# Why fast pulses stretch the on-time lifetime

**Lecturer:** The claim to derive is this. A dielectric is stressed by unipolar pulses, and breakdown damage grows during the on-time in proportion to the occupancy of a trap population. If the pulses are fast, the accumulated on-time at failure exceeds the steady-state DC lifetime by the factor

$$G_\infty = 1+\frac{(1-D)\,\tau_c}{D\,\tau_e}.$$

Here $D$ is the duty, the fraction of each period $T$ spent on, with $0<D<1$. The capture time in the on-state is $\tau_c$, and the emission time in the off-state is $\tau_e$.

**Student:** I object already. The off-time does no damage, so it just adds idle hours. If you count on-time, the idle hours drop out and the factor should be 1.

**Lecturer:** That would follow if the damage rate during the on-time were the same in both tests. It depends on the occupancy, and the off-time changes the occupancy. Here are the premises.

1. The mean occupancy $f$ lies between 0 and 1. When on, empty traps fill: $\dot f=(1-f)/\tau_c$. When off, full traps empty: $\dot f=-f/\tau_e$.
2. Damage $A$ obeys $\dot A=kf$ when on and $\dot A=0$ when off. Failure occurs when $A$ reaches $A_c$.
3. The constants $k$, $A_c$, $\tau_c$ and $\tau_e$ do not change as damage accumulates. The on-voltage and the temperature are the same for pulses and DC.
4. The lifetime clock starts, with $A=0$, once the occupancy has settled: to a constant under DC, to a periodic cycle under pulses. The pulsed clock starts at the beginning of an on-phase.

## The DC reference

**Student:** Then what is the settled occupancy under DC?

**Lecturer:** Set $\dot f=0$ in the on-state equation. This gives $f=1$, so damage grows at the rate $k$ and

$$t_{\rm DC}=\frac{A_c}{k}.$$

## One period, without assuming it is short

**Student:** For the pulses you will now average the two rates and call it a day. I don't accept that the occupancy stands still during a pulse.

**Lecturer:** Then we solve the whole cycle and take the fast limit at the end. Define two dimensionless durations,

$$a=\frac{DT}{\tau_c},\qquad b=\frac{(1-D)T}{\tau_e}.$$

Let $f_0$ be the occupancy at the start of the on-phase and $f_1$ at its end. With $t$ measured from the start of the on-phase, the linear equation has the solution

$$f(t)=1-(1-f_0)e^{-t/\tau_c},\qquad 0\le t\le DT.$$

At the end of the on-phase, $f_1=1-(1-f_0)e^{-a}$. The off-phase multiplies the occupancy by $e^{-b}$, and periodicity requires that it return to its starting value: $f_0=f_1e^{-b}$. Substitution gives

$$f_1=1-e^{-a}+f_1e^{-(a+b)}
\quad\Longrightarrow\quad
f_1=\frac{1-e^{-a}}{1-e^{-(a+b)}}.$$

**Student:** How do you know the device ever settles into this cycle?

**Lecturer:** Take the difference between any solution and the periodic one. The on-phase multiplies it by $e^{-a}$ and the off-phase by $e^{-b}$. After $n$ periods it has shrunk by $e^{-n(a+b)}$, which tends to zero. So the occupancy approaches the cycle from every initial value.

Next we need the occupancy averaged over the on-phase, since that is when damage grows. With $u=t/(DT)$,

$$\langle f\rangle=\int_0^1\left[1-(1-f_0)e^{-au}\right]du
=1-(1-f_0)\frac{1-e^{-a}}{a}.$$

From $f_0=f_1e^{-b}$,

$$1-f_0=\frac{1-e^{-(a+b)}-e^{-b}+e^{-(a+b)}}{1-e^{-(a+b)}}
=\frac{1-e^{-b}}{1-e^{-(a+b)}}.$$

Therefore

$$\langle f\rangle=1-\frac{(1-e^{-a})(1-e^{-b})}{a\left(1-e^{-(a+b)}\right)}.$$

**Student:** That is hard to read. I can't see what happens when $T$ changes.

**Lecturer:** Write each bracket as $1-e^{-x}=2e^{-x/2}\sinh(x/2)$. The exponential prefactors cancel, leaving

$$\langle f\rangle=1-\frac{2\sinh(a/2)\sinh(b/2)}{a\sinh\left((a+b)/2\right)}.$$

The addition theorem gives $\sinh(p+q)/(\sinh p\,\sinh q)=\coth p+\coth q$. With $p=a/2$ and $q=b/2$,

$$\langle f\rangle=1-\frac{2}{a\left[\coth(a/2)+\coth(b/2)\right]}.$$

## From occupancy to lifetime

**Student:** Suppose I grant the mean. Lifetime is a reciprocal of a rate. Shouldn't you average $1/f$ instead of $f$?

**Lecturer:** Damage adds up, so the integral of $f$ is what counts. Each period adds $kDT\langle f\rangle$. Define

$$n=\frac{A_c}{kDT\langle f\rangle}.$$

The accumulated on-time at failure is $nDT$ if $n$ is an integer. If it is not, failure falls inside the on-phase that follows the last complete period, and the on-time differs from $nDT$ by less than one pulse, $DT$. That difference vanishes as $T\to0$. Up to this one-pulse resolution,

$$t_{\rm on}=\frac{A_c}{k\langle f\rangle},\qquad
G(T)=\frac{t_{\rm on}}{t_{\rm DC}}=\frac{1}{\langle f\rangle}.$$

## The fast limit

**Lecturer:** Let $h(x)=x\coth x$. The denominator in $\langle f\rangle$ can be written

$$a\left[\coth\frac a2+\coth\frac b2\right]
=2h\!\left(\frac a2\right)+\frac{2a}{b}\,h\!\left(\frac b2\right),$$

where the ratio $a/b$ does not depend on $T$. As $T\to0$ at fixed $D$, $\tau_c$ and $\tau_e$, both $a$ and $b$ tend to zero and $h\to1$. Hence

$$\langle f\rangle\to1-\frac{1}{1+a/b}=\frac{a}{a+b},
\qquad
G_\infty=1+\frac ba=1+\frac{(1-D)\tau_c}{D\tau_e}.$$

This is the claimed result.

**Student:** So my suspicion about averaging the rates was unfounded?

**Lecturer:** In this limit, yes. Balancing capture against emission over a period gives $D(1-f)/\tau_c=(1-D)f/\tau_e$, whose solution is $f=a/(a+b)$. The full cycle justifies that shortcut.

**Student:** Maybe some intermediate frequency does even better.

**Lecturer:** It doesn't. Differentiate:

$$h'(x)=\frac{\tfrac12\sinh 2x-x}{\sinh^2x}>0\quad(x>0),$$

because $\sinh 2x>2x$. A longer period raises both $h$ terms, so it raises $\langle f\rangle$ and lowers $G$. The gain falls steadily from $G_\infty$ at $T\to0$ to 1 at $T\to\infty$.

## How fast is fast?

**Student:** Fast compared with what? If emission is rapid, I could choose a period much shorter than $\tau_c$ and still let nearly every trap empty in the off-phase.

**Lecturer:** Use $h(x)=1+x^2/3+O(x^4)$. The denominator becomes

$$\frac{2(a+b)}{b}\left(1+\frac{ab}{12}\right)+O(T^4).$$

Inserting this into $\langle f\rangle$ gives

$$\langle f\rangle=\frac{a}{a+b}\left[1+\frac{b^2}{12}+O(T^4)\right].$$

The leading relative correction is set by $b$, the off-time divided by the emission time. Your case has small $a$ but large $b$, so it violates the fast-pulse premise.

**Student:** Then letting $\tau_e\to0$ in your formula promises an infinite gain. Surely that is nonsense at a fixed frequency.

**Lecturer:** At fixed $T$ the order of limits matters. Sending $\tau_e\to0$ makes $b\to\infty$ and $\coth(b/2)\to1$. Since $\coth(a/2)+1=2/(1-e^{-a})$,

$$\langle f\rangle\to1-\frac{1-e^{-a}}{a}>0.$$

The gain stays finite because traps start each pulse empty but refill during it. The formula for $G_\infty$ takes $T\to0$ first, with $\tau_e$ held fixed.

## A trap that also emits when on

**Student:** One more complaint. You forbade emission during the on-phase. Suppose it happens, with a time $\tau_r$.

**Lecturer:** Then the premise changes, and both occupancies change with it. Under DC, capture balances on-state emission:

$$f_{\rm DC}=\frac{1/\tau_c}{1/\tau_c+1/\tau_r}.$$

For fast pulses the balance over a period gives

$$f_{\rm p}=\frac{D/\tau_c}{D/\tau_c+D/\tau_r+(1-D)/\tau_e}.$$

The lifetime ratio is the inverse ratio of the damage rates:

$$\frac{f_{\rm DC}}{f_{\rm p}}
=1+\frac{1-D}{D\,\tau_e\left(1/\tau_c+1/\tau_r\right)}.$$

The capture time is replaced by the on-state relaxation time $(1/\tau_c+1/\tau_r)^{-1}$, which is shorter than $\tau_c$. On-state emission therefore reduces the gain. As $\tau_r\to\infty$ we recover $G_\infty$.

## Numerical illustration: a model ZrO₂ capacitor

**Student:** Put numbers in.

**Lecturer:** Take a model ZrO₂ capacitor that obeys the original four premises, with no on-state emission. Its assumed capture time is 20 µs, its assumed off-state emission time is 2 µs, and its assumed steady-state DC lifetime is 1000 s. The pulses have a duty of 0.4 and a period of 0.1 µs.

The dimensionless durations are $a$ = 0.00200 and $b$ = 0.0300. The fast-limit occupancy $a/(a+b)$ is 0.0625, and its reciprocal is the gain, $G_\infty$ = 16.

**Student:** And the finite period? You promised to solve the whole cycle.

**Lecturer:** The full cycle formula gives a gain lower than $G_\infty$ by a relative amount of 7.5 × 10⁻⁵. Stretching the period to 100 µs at the same duty reduces the gain to 1.76.

How short must the period be to keep nearly the whole gain? The full-cycle gain $G(T)$ is plotted against the period for this capacitor, with the duty held at 0.4, $\tau_c$ at 20 µs and $\tau_e$ at 2 µs. It stays close to $G_\infty$ as long as the off-time is well below $\tau_e$, a limit marked at $T$ = 3.33 µs, and then falls steadily towards 1.

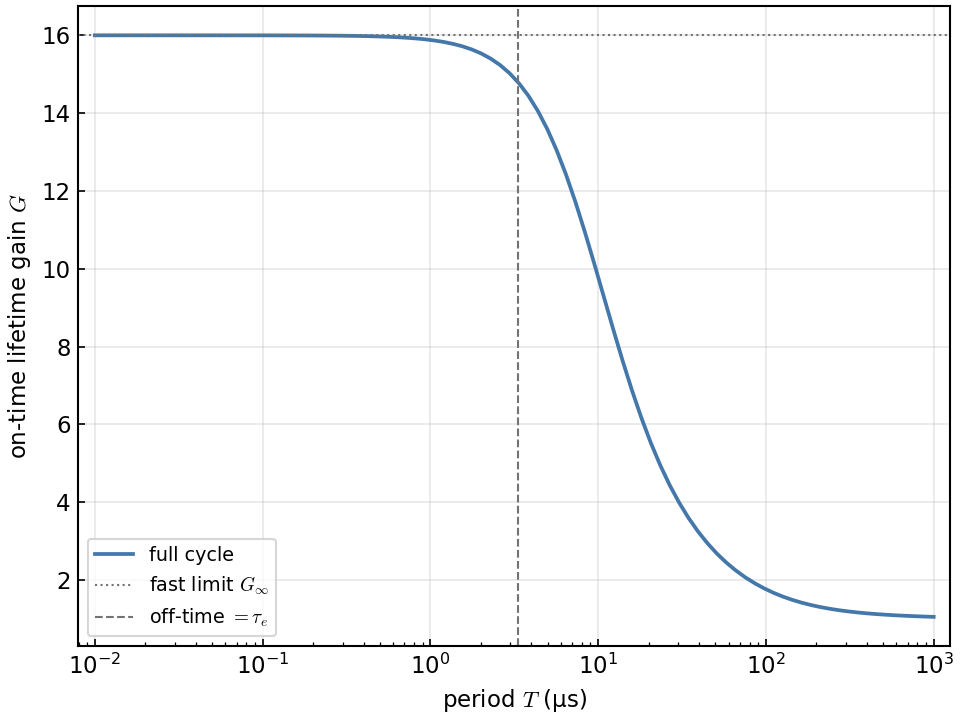

**Student:** How long does the capacitor last on the wall clock?

**Lecturer:** Elapsed time also counts the off-phases, so it is the on-time divided by $D$. With the fast-limit gain, that is 40000 s. The on-time lifetime itself rises from 1000 s under steady-state DC to 16000 s under fast pulses, a gain by a factor of **16** from detrapping.